# Kinetic and diffusion limits of a hemispherical laser deposit

Dear colleague,

A hot hemispherical boron tip of radius $a$, fed with boron trichloride through a static isothermal gas, consumes the precursor at the flux

$$F=\frac{k_s n_0}{1+k_s a/D}.$$

Here $k_s$ is the first-order surface rate constant, $n_0$ the precursor density far from the tip, and $D$ the diffusion coefficient of the precursor in the gas. The premises come first, then the derivation, the two limits, the growth law that follows, and a numerical case.

## Premises and conventions

1. **Geometry.** The tip is the hemisphere $r=a$, $z>0$, resting on the plane $z=0$. The plane outside the tip is inert and impermeable. Gas fills the rest of the half-space $z>0$, and $r$ is measured from the centre of the tip's base.
2. **Gas.** Gas and tip share one temperature $T$, and the pressure $p$ is uniform. The total gas density $p/(k_BT)$ is therefore uniform too. The gas is ideal, acts as a continuum down to the tip, and hosts no reaction of its own.
3. **Transport.** Boron trichloride is dilute in hydrogen and the gas has no bulk flow. The precursor flux is $\mathbf j=-D\nabla n$, with constant $D$.
4. **Surface reaction.** The tip carries out
$$\mathrm{BCl_3}+\tfrac32\,\mathrm{H_2}\rightarrow \mathrm{B}+3\,\mathrm{HCl}$$
irreversibly, at the rate $k_s n$ per unit area, where $n$ is the precursor density at the surface. Hydrogen is in excess, and its density is treated as constant and absorbed in $k_s$. The value of $k_s$ is the same over the whole tip.
5. **Steady state.** The density does not change with time, and $n\to n_0$ far away.

I count $F$ as positive into the tip, in molecules per unit area and time.

The reaction itself shows what premise 3 leaves out. For each $\mathrm{BCl_3}$ molecule that arrives, $\tfrac32$ hydrogen molecules arrive and 3 molecules of $\mathrm{HCl}$ leave, a net outflow of $\tfrac12$ molecule. In a steady radial flow these ratios hold at every $r$. If $\Phi(r)$ is the inward precursor flux and $x$ the precursor's mole fraction, the outflow carries back $x\Phi/2$, so

$$\Phi=D\frac{dn}{dr}-\frac{x\Phi}{2}
\quad\Longrightarrow\quad
D\frac{dn}{dr}=\Phi\left(1+\frac x2\right).$$

Premise 3 replaces the bracket by 1. Since $dn/dr>0$, the mole fraction is nowhere above its far value $x_0$, and the term dropped is at most $x_0/2$ beside 1.

## The boundary-value problem

Conservation of precursor reads $\partial n/\partial t=-\nabla\cdot\mathbf j$. With a steady density and constant $D$ it becomes

$$\nabla^2 n=0 .$$

Three conditions go with it:

- On the tip, the diffusive supply equals the consumption: $D\,\partial n/\partial r=k_s n$ at $r=a$.
- On the inert plane, nothing passes: $\partial n/\partial z=0$ at $z=0$, $r>a$.
- Far away, $n\to n_0$.

## The radial solution

Try a density that depends on $r$ alone. Its derivative normal to the plane is

$$\frac{\partial n}{\partial z}=\frac{dn}{dr}\,\frac zr ,$$

which vanishes at $z=0$. The condition on the plane is thus met by any radial density. Laplace's equation reduces to

$$\frac1{r^2}\frac{d}{dr}\left(r^2\frac{dn}{dr}\right)=0 .$$

One integration gives $r^2\,dn/dr=C$. A second, with $n\to n_0$ far away, gives

$$n(r)=n_0-\frac Cr .$$

The tip condition fixes $C$:

$$\frac{DC}{a^2}=k_s\left(n_0-\frac Ca\right).$$

Multiplying by $a^2$ and collecting the terms in $C$,

$$C\,(D+k_s a)=k_s a^2 n_0
\quad\Longrightarrow\quad
C=\frac{k_s a^2 n_0}{D+k_s a}.$$

Define the dimensionless ratio $\kappa=k_s a/D$. Then $C=a n_0\,\kappa/(1+\kappa)$, and

$$n(r)=n_0\left[1-\frac{\kappa}{1+\kappa}\,\frac ar\right],
\qquad
n(a)=\frac{n_0}{1+\kappa}.$$

The flux is $k_s$ times the surface density:

$$\boxed{F=k_s\,n(a)=\frac{k_s n_0}{1+k_s a/D}}$$

## Why no other solution exists

Let $w$ be the difference of two solutions. It obeys Laplace's equation, $D\,\partial w/\partial r=k_s w$ on the tip, $\partial w/\partial z=0$ on the plane, and $w\to0$ far away. Reflect $w$ evenly through the plane. The zero normal derivative makes the reflected function harmonic everywhere outside a full sphere. Such a function, vanishing at infinity, falls off at least as fast as $1/r$, and its gradient at least as fast as $1/r^2$.

Now apply Green's first identity to the gas between the tip and a large hemisphere of radius $R$. The normal pointing out of the gas at the tip is $-\hat{\mathbf r}$, and the plane contributes nothing:

$$\int|\nabla w|^2\,dV=-\frac{k_s}{D}\int_{\text{tip}}w^2\,dS+\int_{r=R}w\,\frac{\partial w}{\partial r}\,dS .$$

The last integrand is of order $R^{-3}$ at most and the area grows as $R^2$, so the last term vanishes as $R\to\infty$. The left side cannot be negative and the remaining right side cannot be positive. Both are zero, $w$ is constant, and its far value makes that constant zero. The radial solution is therefore the solution.

## The two limits

Inverting the result separates two resistances in series:

$$\frac1F=\frac1{k_s n_0}+\frac{a}{D n_0}.$$

The first belongs to the surface reaction, the second to diffusion. Both terms are positive, so $F$ lies below each of two ceilings:

$$F<k_s n_0,\qquad F<\frac{D n_0}{a}.$$

For $\kappa\to0$ the flux tends to the kinetic value $k_s n_0$. For $k_s\to\infty$ at fixed $a$ it tends to the diffusion ceiling $Dn_0/a$. The resistances are equal at the radius

$$a^*=\frac{D}{k_s},$$

where $F=k_s n_0/2$.

The diffusion ceiling rises as $1/a$ when the deposit shrinks. The reason lies in the total consumption,

$$J=2\pi a^2F=2\pi D n_0 a\,\frac{\kappa}{1+\kappa},$$

whose diffusion limit $2\pi D n_0 a$ is proportional to $a$, while the area of the tip is proportional to $a^2$.

The actual flux also rises as the tip shrinks, since

$$\frac{dF}{da}=-\frac{k_s^2n_0}{D\,(1+\kappa)^2}<0,$$

but it levels off at $k_s n_0$ as $a\to0$. A small tip has a high diffusion ceiling and runs far below it.

The response to small changes in the parameters follows by taking logarithmic derivatives, each with the other parameters fixed:

$$\frac{\partial\ln F}{\partial\ln k_s}=\frac1{1+\kappa},
\qquad
\frac{\partial\ln F}{\partial\ln D}=\frac{\kappa}{1+\kappa}.$$

A small fractional change in $k_s$ thus reaches the flux reduced by the factor $1/(1+\kappa)$.

## Growth of the tip

Each $\mathrm{BCl_3}$ molecule consumed leaves one boron atom. Let $N_B$ be the number of boron atoms per unit volume of deposit. The flux is the same over the whole tip, so the tip stays hemispherical as it grows, with

$$\frac{da}{dt}=\frac F{N_B}=\frac{k_s n_0}{N_B\,(1+k_s a/D)} .$$

This adds the premises that $k_s$ stays constant during growth and that the gas follows the steady solution at each radius. For the second, compare the diffusion time $a^2/D$ with the growth time $a/(da/dt)$. Their ratio is

$$\frac{a}{D}\frac{da}{dt}=\frac{aF}{DN_B}<\frac{n_0}{N_B},$$

by the diffusion ceiling. Separating variables and integrating from radius $a_1$ to $a_2$ gives the time

$$t=\frac{N_B}{k_s n_0}\left[(a_2-a_1)+\frac{k_s}{2D}\left(a_2^2-a_1^2\right)\right].$$

The first term is the time spent on the reaction resistance, the second the time spent on the diffusion resistance.

## A boron tip in numbers

Take a model tip at 1400 K in hydrogen at a total pressure of 10⁵ Pa, with 2 % of boron trichloride. The ideal-gas law gives $n_0=x_0p/(k_BT)=$ 1.03 × 10¹⁷ cm⁻³. The remaining parameters are assumed: $D=$ 5 cm²/s, $k_s=$ 500 cm/s and $N_B=$ 1.3 × 10²³ cm⁻³. The results are those of this model.

Three checks bear on the premises:

- The bulk-flow term dropped is at most $x_0/2=$ 1.0 %.
- With a molecular mass of 117.2 amu, the mean thermal speed is $\bar v=\sqrt{8k_BT/(\pi m)}=$ 503 m/s. A free path $\ell$ defined by $D=\bar v\ell/3$ is 2.98 µm, less than a tenth of the smallest radius below. The assumed $k_s$ also lies below $\bar v/4$, the rate of impacts per unit area and density.
- The ratio of diffusion time to growth time is below $n_0/N_B=$ 8.0 × 10⁻⁷.

The crossover radius is $a^*=$ 100 µm, and the kinetic ceiling is $k_sn_0=$ 5.17 × 10¹⁹ cm⁻² s⁻¹. For three radii the formulas give:

| $a$ (µm) | $\kappa$ | $Dn_0/a$ (cm⁻² s⁻¹) | $F$ (cm⁻² s⁻¹) | $da/dt$ (µm/s) |
|---|---|---|---|---|
| 50 | 0.500 | 1.03 × 10²⁰ | 3.45 × 10¹⁹ | 2.65 |
| 200 | 2 | 2.59 × 10¹⁹ | 1.72 × 10¹⁹ | 1.33 |
| 800 | 8 | 6.47 × 10¹⁸ | 5.75 × 10¹⁸ | 0.442 |

At the smallest radius the reaction is the larger resistance, and at the other two it is diffusion. Growth from 50 µm to 200 µm takes 84.8 s, of which 37.7 s belong to the reaction resistance and 47.1 s to the diffusion resistance.

Adding the reaction and diffusion resistances in series keeps the flux below both ceilings, as the plot of $F$ against $a$ shows for the model tip, with 1400 K, 10⁵ Pa, 2 % of boron trichloride, $D=$ 5 cm²/s and $k_s=$ 500 cm/s held fixed. The ceilings cross at $a^*=$ 100 µm, where $F$ is half their common value. Toward larger radii $F$ approaches the diffusion ceiling, and toward smaller radii it bends toward the kinetic one.

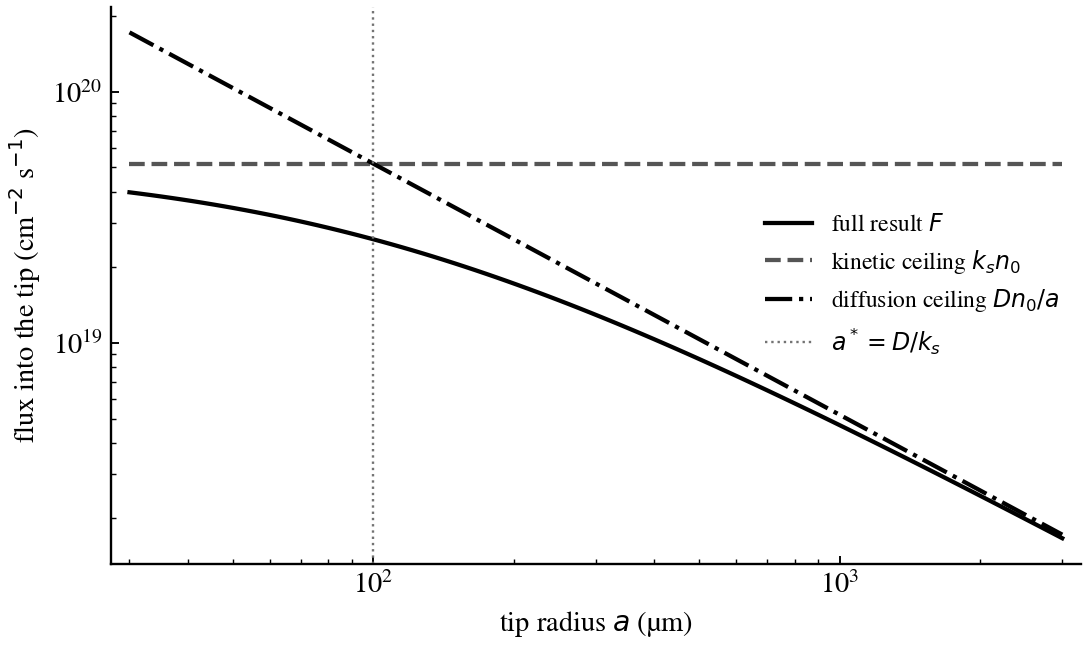

